GROUP-V PRESSURE SCALING OF THE METAL DIFFUSION LENGTH

STATEMENT

Metal adatoms hop over a terrace with barrier E_d until they are captured there. The capture rate per adatom is k_c p^m, where p is the partial pressure of the group-V precursor at the surface, m > 0 is the reaction order and E_c is the capture barrier. The diffusion length

λ = √(D/(k_c p^m))

then has the explicit form

λ = (a/2) √(ν_d/ν_c) (p/p₀)^(−m/2) exp[(E_c − E_d)/(2kT)].   (1)

Two scaling laws follow:

• at fixed temperature, λ ∝ p^(−m/2);
• at fixed pressure, λ ∝ exp[(E_c − E_d)/(2kT)].

For Ga on GaAs(001) under arsine with m = 1, λ varies as the inverse square root of the arsine pressure.

SYMBOLS AND PREMISES

k is the Boltzmann constant, T the surface temperature, and p₀ a fixed reference pressure that makes the pressure factor dimensionless. Barriers are energies per adatom.

P1. Hopping. The adatom sites form a square lattice of spacing a. An adatom leaves its site at the total rate Γ = ν_d exp(−E_d/kT) and goes to each of the four nearest sites with equal probability. Successive hops are independent.

P2. Capture. At every terrace site an adatom is captured at the same rate K = k_c p^m, with k_c = (ν_c/p₀^m) exp(−E_c/kT). Thus ν_c is the prefactor of the capture rate at p = p₀. Capture is irreversible.

P3. Dilute adatoms. Adatoms neither block nor bind one another, and none desorb.

P4. Prefactors. a, ν_d and ν_c do not depend on T or p, and neither do the two barriers.

PROOF

Step 1: the diffusion coefficient.

Consider an adatom that has not been captured. In a time t it makes on average Γt hops. Its displacement R is a sum of independent vectors of length a and zero mean. The cross terms in the mean of R² vanish, which leaves

⟨R²⟩ = a²Γt.

In the continuum description the probability density P obeys ∂P/∂t = D∇²P. Multiply by r² and integrate over the plane. Two integrations by parts, whose boundary terms vanish for a density that starts at one point, give

d⟨R²⟩/dt = D ∫ P ∇²(r²) d²r = 4D,

because ∇²(r²) = 4 in two dimensions. Equating the two growth rates yields

D = a²Γ/4 = (a²ν_d/4) exp(−E_d/kT).   (2)

Step 2: the lifetime and the distance travelled.

Let S(t) be the probability that an adatom is still mobile after time t. By P2, dS/dt = −KS with S(0) = 1, so S = exp(−Kt). The capture time has the density K exp(−Kt) and the mean τ = 1/K.

Since K is the same at every site, the capture time is independent of the path. The mean square displacement at capture is therefore

⟨R²⟩_cap = ∫₀^∞ 4Dt K exp(−Kt) dt = 4D/K = 4λ².   (3)

This gives λ = √(Dτ) a direct meaning: it is half the root-mean-square displacement between arrival and capture.

Step 3: the same length in the density profile.

Let a straight step run parallel to the atomic rows, and number the rows by j. Let n_j be the adatom density in row j and F the rate of supply per unit area. Hops within a row leave n_j unchanged, and hops to either adjacent row occur at the rate Γ/4. In the steady state

0 = F + (Γ/4)(n_{j+1} + n_{j−1} − 2n_j) − K n_j.

The uniform solution is F/K. A deviation from it that decays away from the step as exp(−ja/ℓ) must satisfy

(Γ/4)[2 cosh(a/ℓ) − 2] = K.

With cosh u − 1 = 2 sinh²(u/2) this becomes Γ sinh²(a/2ℓ) = K. Equation (2) gives K/Γ = a²/(4λ²), hence

sinh(a/2ℓ) = a/(2λ),  or  ℓ = a/[2 arsinh(a/2λ)].   (4)

Expanding arsinh z = z − z³/6 + … for small z gives

ℓ = λ[1 + a²/(24λ²) + …].

The decay length ℓ thus tends to λ when λ is much larger than a. In that limit the row equation becomes

D d²n/dx² − Kn + F = 0,   (5)

where x is the distance perpendicular to the step.

Step 4: pressure and temperature.

Insert (2) and P2 into λ² = D/K:

λ² = (a²ν_d/4) exp(−E_d/kT) / [ν_c (p/p₀)^m exp(−E_c/kT)]
= (a²/4)(ν_d/ν_c)(p/p₀)^(−m) exp[(E_c − E_d)/kT].

The capture barrier enters with a positive sign because the capture rate stands in the denominator. The positive square root halves both the pressure exponent and the energy in the exponential, which is equation (1). Taking logarithmic derivatives, with β = 1/(kT), gives

∂ln λ/∂ln p at fixed T = −m/2,
∂ln λ/∂β at fixed p = (E_c − E_d)/2.   (6)

This proves both scaling laws. ∎

CONSEQUENCES

Direction of the temperature effect. If E_c < E_d, heating at fixed pressure lengthens λ, since hopping accelerates by a larger factor than capture. If E_c > E_d, heating shortens λ. If the barriers are equal, λ does not depend on temperature.

What a set of diffusion lengths determines. Two values λ₁ and λ₂, taken at pressures p₁ and p₂ and the same temperature, give the order

m = −2 ln(λ₂/λ₁)/ln(p₂/p₁).

The slope of ln λ against β at fixed p gives the difference E_c − E_d. It does not give either barrier separately, because adding the same energy to both leaves (1) unchanged.

Pressure that holds λ constant. Setting λ equal at temperatures T₁ and T₂ in (1) and solving for the pressure gives

p(T₂) = p(T₁) exp{[(E_c − E_d)/(mk)](1/T₂ − 1/T₁)}.   (7)

The factor 2 has dropped out, since the pressure exponent and the Arrhenius exponent are halved alike.

Temperature-dependent prefactors. Suppose P4 is relaxed so that ν_d/ν_c ∝ T^q. Then ln λ gains the term (q/2) ln T. Since d(ln T)/dβ = −kT, the slope in (6) becomes

∂ln λ/∂β at fixed p = (E_c − E_d)/2 − qkT/2.

The pressure exponent remains −m/2.

Share of metal that reaches the steps. Let a terrace of width w lie between two parallel steps at x = ±w/2. The steps absorb every adatom that arrives, so n = 0 there, and their motion is neglected in the steady-state balance. The solution of (5) is

n(x) = (F/K)[1 − cosh(x/λ)/cosh(w/2λ)].

It satisfies both boundary conditions. It also satisfies (5), because the second derivative of cosh(x/λ) is cosh(x/λ)/λ² and D/λ² = K. The current into the two steps, per unit step length, is

−2D (dn/dx) at x = w/2 = 2D (F/K)(1/λ) tanh(w/2λ) = 2Fλ tanh(w/2λ).

Division by the supply Fw gives the share

η = (2λ/w) tanh(w/2λ).   (8)

Write y = w/(2λ), so that η = tanh(y)/y. Its derivative is

dη/dy = (2y − sinh 2y)/(2y² cosh² y),

which is negative for y > 0. A higher group-V pressure shortens λ, raises y and lowers η: more of the metal is captured on the terrace and less at the steps. For λ much larger than w, η tends to 1. For λ much smaller than w, tanh y tends to 1 and η tends to 2λ/w, so the share itself then scales as p^(−m/2).

NUMERICAL ILLUSTRATION: A MODEL OF Ga ON GaAs(001) UNDER ARSINE

The order is m = 1, the surface temperature is 900 K and the arsine partial pressure is 100 Pa. The reference pressure is p₀ = 100 Pa. The model parameters are all assumed:

• site spacing a = 0.4 nm;
• hopping prefactor ν_d = 10¹³ s⁻¹ and barrier E_d = 1.3 eV;
• capture prefactor ν_c = 10⁵ s⁻¹ and barrier E_c = 0.8 eV.

The lengths, pressures and shares below are therefore results of this model.

Rates. Equation (2) gives D = 2.10 × 10⁴ nm²/s. The capture rate is K = 3.31 s⁻¹, so the mean lifetime is τ = 0.302 s.

Diffusion length. Equation (1) gives λ = 79.6 nm. By (4), the decay length on the lattice exceeds this value by the fraction 1.1 × 10⁻⁶, which supports the use of the continuum equation (5) here.

Effect of pressure. Raising the arsine pressure to 400 Pa at the same temperature multiplies it by 4 and gives λ = 39.8 nm, half the former value. On a terrace of width 100 nm, equation (8) gives a step share of 88.6 % at the lower pressure and 67.7 % at the higher one.

How does the share of metal that reaches the steps pass from one limit to the other as the arsine pressure rises? The plot shows η from (8) against pressure at 900 K for a terrace of width 100 nm, with the other model parameters unchanged, together with the limits 1 and 2λ/w. The share stays close to 1 at low pressure, drops below both limits where they meet, and then joins the line 2λ/w, which falls as p^(−1/2).

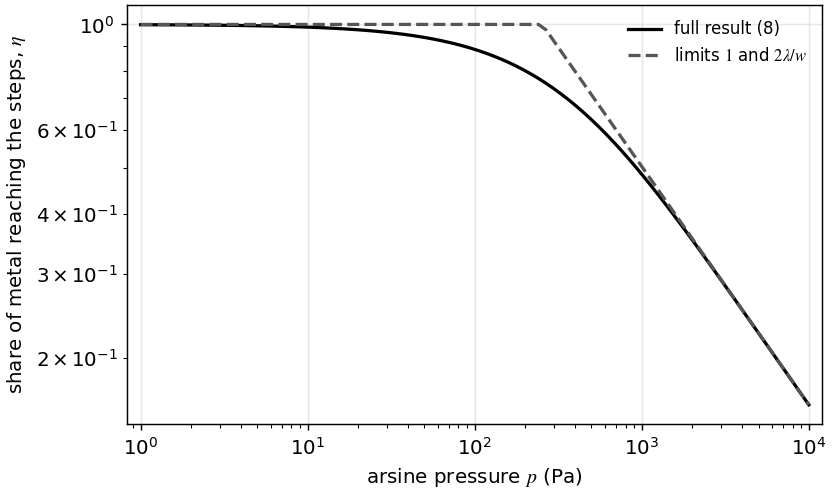

Effect of temperature. Heating to 950 K at the original pressure of 100 Pa gives λ = 94.4 nm. The length grows because the assumed E_c is smaller than the assumed E_d. To restore the original diffusion length at 950 K, equation (7) requires an arsine pressure of 140 Pa.